\section*{The Dirac cone of graphene, derived twice}

A honeycomb lattice with hopping $t$ between nearest neighbours and bond length $d$ has two bands that touch at two inequivalent wavevectors, $K$ and $K'$. Near each of them the energy is linear in the distance $q$ from the touching point:
\begin{equation}
E_\pm=\pm\hbar v q+O(q^2),\qquad v=\frac{3td}{2\hbar}. \label{result}
\end{equation}
Two routes lead to this result. The first adds up the phases of the three bonds and expands the sum. The second squares the Hamiltonian in real space and reads the velocity from the curvature of the squared energy. At each \textbf{Predict}, cover the lines below it and write down your answer before reading on.

\subsection*{The model and its conventions}

Graphene is modelled here with one orbital per atom. The orbitals are orthonormal, and their common on-site energy is the zero of energy. The hopping is given as $t=$ 3.1 eV, a value that includes a many-body enhancement. Interactions enter the model through this value of $t$ and in no other way. The bond length is an assumed parameter, $d=$ 0.14 nm.

The atoms form two sublattices, A and B. Each A atom at $\mathbf r$ has three B neighbours at $\mathbf r+\boldsymbol\delta_j$, with
\begin{equation}
\boldsymbol\delta_1=d\,(0,1),\quad
\boldsymbol\delta_2=d\left(\tfrac{\sqrt3}{2},-\tfrac12\right),\quad
\boldsymbol\delta_3=d\left(-\tfrac{\sqrt3}{2},-\tfrac12\right). \label{bonds}
\end{equation}
With $t>0$ the Hamiltonian is
\begin{equation}
H=-t\sum_{\mathbf r}\sum_{j=1}^{3}\Big(|A,\mathbf r\rangle\langle B,\mathbf r+\boldsymbol\delta_j|+|B,\mathbf r+\boldsymbol\delta_j\rangle\langle A,\mathbf r|\Big). \label{H}
\end{equation}
The crystal is periodic and large enough for $\mathbf k$ to be treated as continuous. Differences of two bond vectors are lattice translations, and $\boldsymbol\delta_2-\boldsymbol\delta_1$ and $\boldsymbol\delta_3-\boldsymbol\delta_1$ are a primitive pair. Two wavevectors are equivalent if they differ by a reciprocal lattice vector $\mathbf G$, for which $\mathbf G\cdot(\boldsymbol\delta_i-\boldsymbol\delta_j)$ is a multiple of $2\pi$.

\section*{Route 1: add the phases of three bonds}

\subsection*{Step 1. Reduce the crystal to a two-by-two matrix}

For $N$ unit cells, take one Bloch sum on each sublattice, with the phase evaluated at the position of the atom:
\begin{equation}
|\mathbf k,A\rangle=\frac1{\sqrt N}\sum_{\mathbf r\in A}e^{i\mathbf k\cdot\mathbf r}|A,\mathbf r\rangle,\qquad
|\mathbf k,B\rangle=\frac1{\sqrt N}\sum_{\mathbf r\in B}e^{i\mathbf k\cdot\mathbf r}|B,\mathbf r\rangle .
\end{equation}

\textbf{Predict.} Which entries of the matrix of $H$ in this basis vanish, and what phase does each bond contribute to the others?

Every hop changes the sublattice, so the diagonal entries vanish. In $\langle\mathbf k,A|H|\mathbf k,B\rangle$ the phase at the A atom enters conjugated and the phase at the B atom enters as it stands. Bond $j$ therefore contributes $e^{i\mathbf k\cdot\boldsymbol\delta_j}$, and
\begin{equation}
H(\mathbf k)=\begin{pmatrix}0&-tf(\mathbf k)\\-tf^*(\mathbf k)&0\end{pmatrix},\qquad
f(\mathbf k)=\sum_{j=1}^{3}e^{i\mathbf k\cdot\boldsymbol\delta_j}. \label{Hk}
\end{equation}
The trace is zero and the determinant is $-t^2|f|^2$. The eigenvalues are
\begin{equation}
E_\pm(\mathbf k)=\pm t\,|f(\mathbf k)|. \label{bands}
\end{equation}
Adding $\mathbf G$ to $\mathbf k$ multiplies all three terms of $f$ by the same phase, so equivalent wavevectors have equal energies.

\subsection*{Step 2. Find where the bands touch}

\textbf{Predict.} The bands touch where $f=0$. How must three numbers of unit modulus be arranged for their sum to vanish?

Divide the sum by its first term. The condition becomes $1+a+b=0$ with $|a|=|b|=1$. The imaginary parts of $a$ and $b$ are opposite, so their real parts have equal magnitude. The real parts add to $-1$, so each is $-\frac12$. Hence $a=e^{\pm2\pi i/3}$ and $b=a^*$: the three phases are spaced by a third of a turn. In terms of the wavevector,
\begin{equation}
\mathbf k\cdot(\boldsymbol\delta_2-\boldsymbol\delta_1)=\pm\frac{2\pi}{3},\qquad
\mathbf k\cdot(\boldsymbol\delta_3-\boldsymbol\delta_1)=\mp\frac{2\pi}{3}\pmod{2\pi}.
\end{equation}
The products with a primitive pair fix $\mathbf k$ up to a reciprocal lattice vector. Each choice of sign thus gives one class of equivalent points, represented by
\begin{equation}
\mathbf K=\left(\frac{4\pi}{3\sqrt3\,d},\,0\right),\qquad \mathbf K'=-\mathbf K. \label{K}
\end{equation}

\subsection*{Step 3. Step off the touching point}

Put $\mathbf k=\mathbf K+\mathbf q$ and $\omega=e^{2\pi i/3}$. The bond phases at $\mathbf K$ are $1,\omega,\omega^*$, in the order of (\ref{bonds}).

\textbf{Predict.} The constant term of $f$ has cancelled. Will the linear term cancel as well?

It does not, because the factors $\mathbf q\cdot\boldsymbol\delta_j$ weight the three phases differently. To first order,
\begin{equation}
f(\mathbf K+\mathbf q)\simeq id\left[q_y+\omega\left(\tfrac{\sqrt3}{2}q_x-\tfrac12q_y\right)+\omega^*\left(-\tfrac{\sqrt3}{2}q_x-\tfrac12q_y\right)\right].
\end{equation}
Use $\omega+\omega^*=-1$ and $\omega-\omega^*=i\sqrt3$. The coefficient of $q_y$ in the bracket is $\frac32$ and that of $q_x$ is $\frac{3i}{2}$, so
\begin{equation}
f(\mathbf K+\mathbf q)\simeq-\frac{3d}{2}\,(q_x-iq_y). \label{flin}
\end{equation}
Insert this in (\ref{Hk}). The two minus signs cancel, and with the Pauli matrices $\sigma_x,\sigma_y$ acting on the sublattice amplitudes
\begin{equation}
H(\mathbf K+\mathbf q)\simeq\frac{3td}{2}\,(\sigma_xq_x+\sigma_yq_y). \label{dirac}
\end{equation}
The square of $\sigma_xq_x+\sigma_yq_y$ is $q^2$ times the unit matrix, and its trace is zero. Its eigenvalues are $\pm q$, which gives (\ref{result}).

\textbf{Predict.} What changes at $K'$?

From $f(-\mathbf k)=f^*(\mathbf k)$ follows $|f(\mathbf K'+\mathbf q)|=|f(\mathbf K-\mathbf q)|$. The linear term of this modulus is again $3dq/2$, so the velocity is the same. The matrix itself becomes $\frac{3td}{2}(-\sigma_xq_x+\sigma_yq_y)$.

\subsection*{Step 4. Bound the error of the cone}

For real $x$, $|e^{ix}-1-ix|\le x^2/2$. Apply this to each bond and use $\sum_j(\mathbf q\cdot\boldsymbol\delta_j)^2=\frac32d^2q^2$, which follows from (\ref{bonds}). The terms left out of (\ref{flin}) have a modulus of at most $\frac34d^2q^2$. Therefore
\begin{equation}
\Big|\,|E_\pm|-\hbar vq\,\Big|\le\frac34\,td^2q^2=\hbar vq\,\frac{qd}{2}. \label{bound}
\end{equation}
The relative deviation from the cone is at most $qd/2$, whatever the direction of $\mathbf q$.

Away from the contact, $|E_\pm|$ rises above the cone for $q_x<0$ and falls below it for $q_x>0$. The figure shows the full bands (\ref{bands}) and the cone along the line $q_y=0$ through $\mathbf K$, for $t=$ 3.1 eV. Close to $\mathbf K$ the curves merge, as the bound requires.

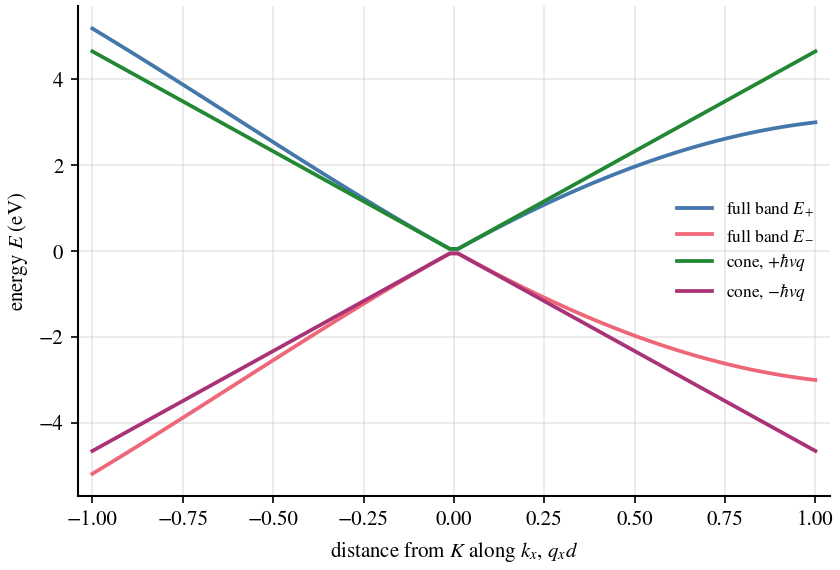

\section*{Route 2: square the Hamiltonian}

This route starts again from (\ref{H}). It needs neither the complex sum $f$ nor its expansion.

\subsection*{Step 1. Count walks of two hops}

\textbf{Predict.} Start on an A atom and hop twice. Where can you end, and in how many ways?

The first hop adds some $\boldsymbol\delta_i$ and the second subtracts some $\boldsymbol\delta_j$. For $i=j$ the walk returns to its start, and there are three such walks. For $i\ne j$ it ends at one of six A atoms displaced by $\mathbf R=\boldsymbol\delta_i-\boldsymbol\delta_j$, each reached in one way. The six vectors are
\begin{equation}
\pm d\,(\sqrt3,0),\qquad \pm d\left(\tfrac{\sqrt3}{2},\tfrac32\right),\qquad \pm d\left(\tfrac{\sqrt3}{2},-\tfrac32\right), \label{R}
\end{equation}
all of length $\sqrt3\,d$. The two factors $-t$ multiply to $t^2$, so
\begin{equation}
H^2|A,\mathbf r\rangle=t^2\Big(3\,|A,\mathbf r\rangle+\sum_{\mathbf R}|A,\mathbf r+\mathbf R\rangle\Big). \label{H2}
\end{equation}
The squared Hamiltonian keeps an A state on the A sublattice, which is a triangular lattice with one atom per cell. A plane wave $\psi_A$ on that sublattice is therefore an eigenstate of $H^2$, with eigenvalue
\begin{equation}
E^2(\mathbf k)=t^2\,[3+T(\mathbf k)],\qquad T(\mathbf k)=\sum_{\mathbf R}\cos(\mathbf k\cdot\mathbf R). \label{E2}
\end{equation}

\subsection*{Step 2. Recover both signs of the energy}

\textbf{Predict.} An eigenvalue of $H^2$ is known. How can eigenstates of $H$ be built from $\psi_A$?

For $E^2>0$ let $|E|$ be the positive root and form $\psi_\pm=\psi_A\pm H\psi_A/|E|$. Then
\begin{equation}
H\psi_\pm=H\psi_A\pm|E|\,\psi_A=\pm|E|\,\psi_\pm .
\end{equation}
Neither combination vanishes, because $\psi_A$ lives on A and $H\psi_A$ on B. Each $\mathbf k$ has two Bloch states, so this pair is complete. For $E^2=0$ the norm of $H\psi_A$ per cell is zero, hence $H\psi_A=0$. The same argument holds for a plane wave on B, and the two zero-energy states are the two bands in contact.

\subsection*{Step 3. Complete the square to find the contacts}

Write $X=\sqrt3\,k_xd/2$ and $Y=3k_yd/2$. Summing (\ref{E2}) over the vectors (\ref{R}) gives
\begin{equation}
T=2\cos2X+4\cos X\cos Y .
\end{equation}

\textbf{Predict.} $E^2$ cannot be negative. Can $3+T$ be written as a sum of squares that shows this?

Replace $\cos2X$ by $2\cos^2X-1$ and complete the square in $\cos X$:
\begin{equation}
3+T=(2\cos X+\cos Y)^2+\sin^2Y. \label{squares}
\end{equation}
Both squares must vanish at a contact, so $\sin Y=0$ and $\cos X=-\frac12\cos Y$. A reciprocal lattice vector shifts $X$ by $m\pi$ and $Y$ by $n\pi$ with $m+n$ even. Such a shift brings every solution to $Y=0$, where $\cos X=-\frac12$ and $X=\pm2\pi/3$ up to multiples of $2\pi$. These are the points $\mathbf K$ and $\mathbf K'$ of (\ref{K}). Their values of $X$ differ by $4\pi/3$, which is not a multiple of $\pi$, so they are inequivalent.

\subsection*{Step 4. Read the velocity from one curvature}

At $\mathbf K$ the function $T$ has its minimum, $-3$, and its gradient vanishes there. The second derivatives decide how $E^2$ rises.

\textbf{Predict.} A symmetric two-by-two matrix of second derivatives has three independent entries. How many of them must be calculated here?

One number is enough. A rotation by a third of a turn permutes the vectors $\mathbf R$ and takes $\mathbf K$ to an equivalent point, so $T(\mathbf K+\mathbf q)$ is unchanged when $\mathbf q$ is rotated in this way. If the matrix had two different eigenvalues, the rotation would have to map each of its two eigenlines onto itself. A third of a turn maps no line onto itself. The matrix is therefore a multiple of the unit matrix, and its trace, the Laplacian of $T$, fixes it.

\textbf{Predict.} All six vectors $\mathbf R$ have the same length. What does the Laplacian do to $T$?

Each cosine is multiplied by $-|\mathbf R|^2=-3d^2$, so
\begin{equation}
\nabla_{\mathbf k}^2T=-3d^2\,T,\qquad \nabla_{\mathbf k}^2T\big|_{\mathbf K}=9d^2. \label{lap}
\end{equation}
Each principal curvature is half of this trace, $9d^2/2$. Taylor's formula contributes another factor of one half:
\begin{equation}
E^2(\mathbf K+\mathbf q)=t^2\left[\frac12\cdot\frac{9d^2}{2}\,q^2+O(q^3)\right]=\left(\frac{3td}{2}\right)^2q^2+O(q^3). \label{cone2}
\end{equation}
The square root is linear in $q$, and its slope is $\hbar v=3td/2$. Since $T(-\mathbf k)=T(\mathbf k)$, the same slope holds at $\mathbf K'$. This is (\ref{result}) again.

\section*{What each route assumes}

\textbf{Both routes} assume one orthonormal orbital per atom, equal on-site energies, the same $t$ on all three bonds, and no hopping beyond nearest neighbours. The slope $v$ is the Fermi velocity if the Fermi level lies at the contact. This holds at zero temperature for one electron per atom. With two spin states the lower band then holds two electrons per cell and is full, and the upper band is empty.

\textbf{Route 1} assumes lattice periodicity and small $qd$. It uses no rotational symmetry, because the bonds are summed component by component. It also tolerates a hopping within each sublattice. An amplitude $-t'$ between second neighbours adds $-t'T(\mathbf k)$ to both diagonal entries of (\ref{Hk}). Near $K$ this is $3t'$ plus terms of second order in $q$, so the contact shifts in energy and $v$ stays the same.

\textbf{Route 2} assumes that every hop changes the sublattice. Otherwise $H\psi_A$ would have a part on A, and the pairing of $+|E|$ with $-|E|$ would no longer follow. Its short cut through the Laplacian also assumes the threefold symmetry and the equal lengths of the vectors $\mathbf R$. In return it needs no complex phase. It yields the energies, whereas Route 1 also yields the matrix (\ref{dirac}) that acts on the sublattice amplitudes.

\section*{Numbers and self-test}

For $t=$ 3.1 eV and the assumed $d=$ 0.14 nm, the model gives $\hbar v=$ 0.651 eV\,nm and $v=$ 989 km/s.

\textbf{1.} A gate adds a sheet density of 10¹² cm$^{-2}$ electrons to a channel described by this model. Predict the Fermi energy at zero temperature, measured from the contact.

\emph{Answer.} Two spins and two cones give four states for each $\mathbf q$. On the cone the occupied region is a disc of radius $k_F$, so
\begin{equation}
n=4\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{k_F^2}{\pi},\qquad E_F=\hbar v\sqrt{\pi n}.
\end{equation}
This gives $k_F=$ 0.177 nm$^{-1}$ and $E_F=$ 115 meV. By (\ref{bound}) the band energy at this distance from $K$ differs from the cone by at most 1.2 \%.

\textbf{2.} Suppose the hopping without the enhancement were 2.7 eV, an assumed value, at the same $d$. Predict the change in velocity.

\emph{Answer.} At fixed $d$ the velocity is proportional to $t$. The enhancement multiplies it by 1.15, from 861 km/s to 989 km/s.

\textbf{3.} Give the A atoms an on-site energy $\Delta$ and the B atoms $-\Delta$. Predict the energy near $K$.

\emph{Answer.} Let $S$ be $+1$ on A and $-1$ on B. Each hop changes the sublattice, so $HS+SH=0$ and $(H+\Delta S)^2=H^2+\Delta^2$. The trace at each $\mathbf k$ is still zero, which gives both signs:
\begin{equation}
E_\pm\simeq\pm\sqrt{\Delta^2+\hbar^2v^2q^2}.
\end{equation}
The contact opens into a gap of $2|\Delta|$.

\textbf{4.} Take a periodic crystal of three by three cells. Predict how many of its 18 states have zero energy.

\emph{Answer.} The allowed products of $\mathbf k$ with the primitive pair are multiples of $2\pi/3$, so $K$ and $K'$ are among the nine wavevectors. Each carries two zero-energy states, four in all. At $\mathbf k=0$ the energies are $\pm3t$. The other six wavevectors have $|f|^2=3$ and energies $\pm\sqrt3\,t$. The sum of $E^2/t^2$ over the nine wavevectors is $9+6\cdot3=27$. It equals the trace of $H^2/t^2$ on the nine A atoms, which is three for each atom by (\ref{H2}).